Serber functions of two orthogonal dimers

Take 2n electron spins sᵢ in units of ħ, with one-electron states α and β, total spin S, projection M and Condon–Shortley phases. The spin transposition P(i,j) = 2sᵢ·sⱼ + ½ equals −1 on the pair singlet φ = (αβ − βα)/√2 and +1 on the triplet τ₊ = αα, τ₀ = (αβ + βα)/√2, τ₋ = ββ.

A Serber function couples each pair (2k−1,2k) to spin σₖ = 0 or 1 and then adds the pairs successively. Clebsch–Gordan coupling is unitary, so these functions form an orthonormal basis, with P(2k−1,2k) = −1 for σₖ = 0 and +1 for σₖ = 1. A genealogical function adds single spins instead and is labelled by the spins Sₘ of the first m electrons.

Four spins

The choice (σ₁,σ₂) = (0,0) gives S = 0; (0,1) and (1,0) each give S = 1; (1,1) gives S = 0, 1, 2. There are thus two singlets, three triplets and one quintet. For S = M = 1, with factors in electron order, the Serber functions are

A = φτ₊,  B = τ₊φ,  C = (τ₊τ₀ − τ₀τ₊)/√2.

A is also genealogical. The other two genealogical functions have S₂ = 1 and S₃ = 1 ± ½:

G₊ = (3τ₊αβ − τ₊βα − √2 τ₀αα)/√12,
G₋ = (√2 τ₊βα − τ₀αα)/√3.

Taking overlaps gives a rotation,

B = cos θ G₊ − sin θ G₋,
C = sin θ G₊ + cos θ G₋,   (1)

with cos θ = √(2/3) and θ = 35.3°.

Let the electrons occupy four quantum dots of a model semiconductor, one each, with dimer (3,4) along the perpendicular bisector of dimer (1,2). Assume

H = J(s₁·s₂ + s₃·s₄) + K(s₁ + s₂)·s₃.

The J term is diagonal in the Serber basis: each singlet pair contributes −3J/4 and each triplet pair J/4. The K term is diagonal in the genealogical basis: it vanishes for S₂ = 0, and for S₂ = 1 it is K/2 if S₃ = 3/2 and −K if S₃ = ½. Equation (1) then gives

⟨B|H|B⟩ = −J/2,  ⟨C|H|C⟩ = (J − K)/2,  ⟨B|H|C⟩ = K/√2.

Define W = √[(J − K/2)² + 2K²]. With assumed couplings J = 1 meV and K = 0.6 meV, the levels are:

S = 0, (0,0): −3J/2 = -1.50 meV
S = 0, (1,1): J/2 − K = -0.10 meV
S = 1, A: −J/2 = -0.50 meV
S = 1, lower B–C mixture: −K/4 − W/2 = -0.70 meV
S = 1, upper B–C mixture: −K/4 + W/2 = 0.40 meV
S = 2, (1,1): (J + K)/2 = 0.80 meV

Both mixtures keep P(1,2) = +1. Since B and C have opposite P(3,4), the lower mixture has ⟨P(3,4)⟩ = −(J − K/2)/W = −0.636.

Which basis describes the lower mixture better? The plot shows its squared overlaps with the Serber function B and the genealogical function G₋ as K varies at fixed J = 1 meV. The state is nearly pure B for K ≪ J and nearly pure G₋ for K ≫ J; the two weights are equal at K = 2J/3, and in either limit the smaller one tends to sin²θ = 1/3, as the rotation (1) requires.

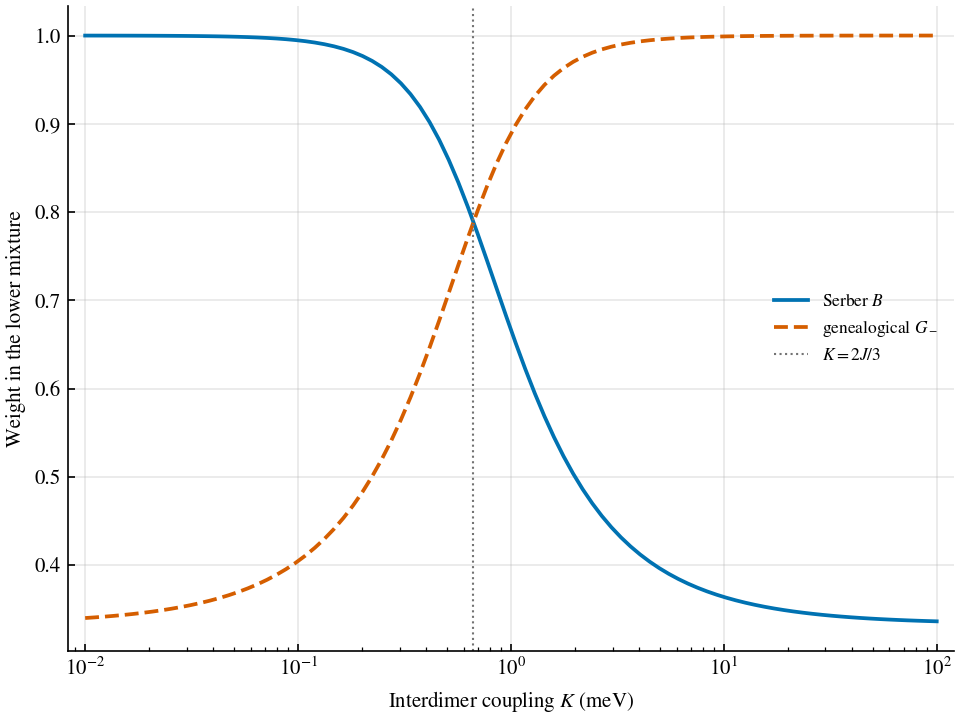

Any number of pairs

Let g(t,S) be the multiplicity of spin S among t spins 1. The triangle rule gives g(t+1,0) = g(t,1) and, for S ≥ 1, g(t+1,S) = g(t,S−1) + g(t,S) + g(t,S+1), starting from a single S = 0 at t = 0. Singlet pairs add no spin, and t triplet pairs can be placed in C(n,t) = n!/[t!(n−t)!] ways. The number of functions at fixed S and M is therefore

f(2n,S) = Σₜ C(n,t) g(t,S),  t = 0, …, n.

For t = 0 to 4, g(t,0) = 1, 0, 1, 1, 3. Hence f(4,0) = 1 + 0 + 1 = 2, as found above, and f(8,0) = 1 + 0 + 6 + 4 + 3 = 14.

Recoupling pair k at fixed j = S₂ₖ₋₂ and j″ = S₂ₖ replaces j′ = S₂ₖ₋₁ by σ = σₖ. The overlap is given by a 6j symbol:

(−1)^(j+j″+1) √[(2j′+1)(2σ+1)] {j ½ j′; ½ j″ σ}.

If j″ = j ± 1 or j″ = j = 0, each label has one allowed value and the overlap is 1. If j″ = j > 0, the overlaps form the rotation (1) from j′ = j ± ½ to σ = 0, 1, with

cos θ = √[(j+1)/(2j+1)],  sin θ = √[j/(2j+1)].

Different pairs change different labels, so at fixed S₂, S₄, …, S₂ₙ the whole map is a direct product of such 2×2 rotations. The first pair has j = 0 and needs none. Two dimers are thus the smallest set of pairs that contains a rotation, and j = 1 reproduces their angle.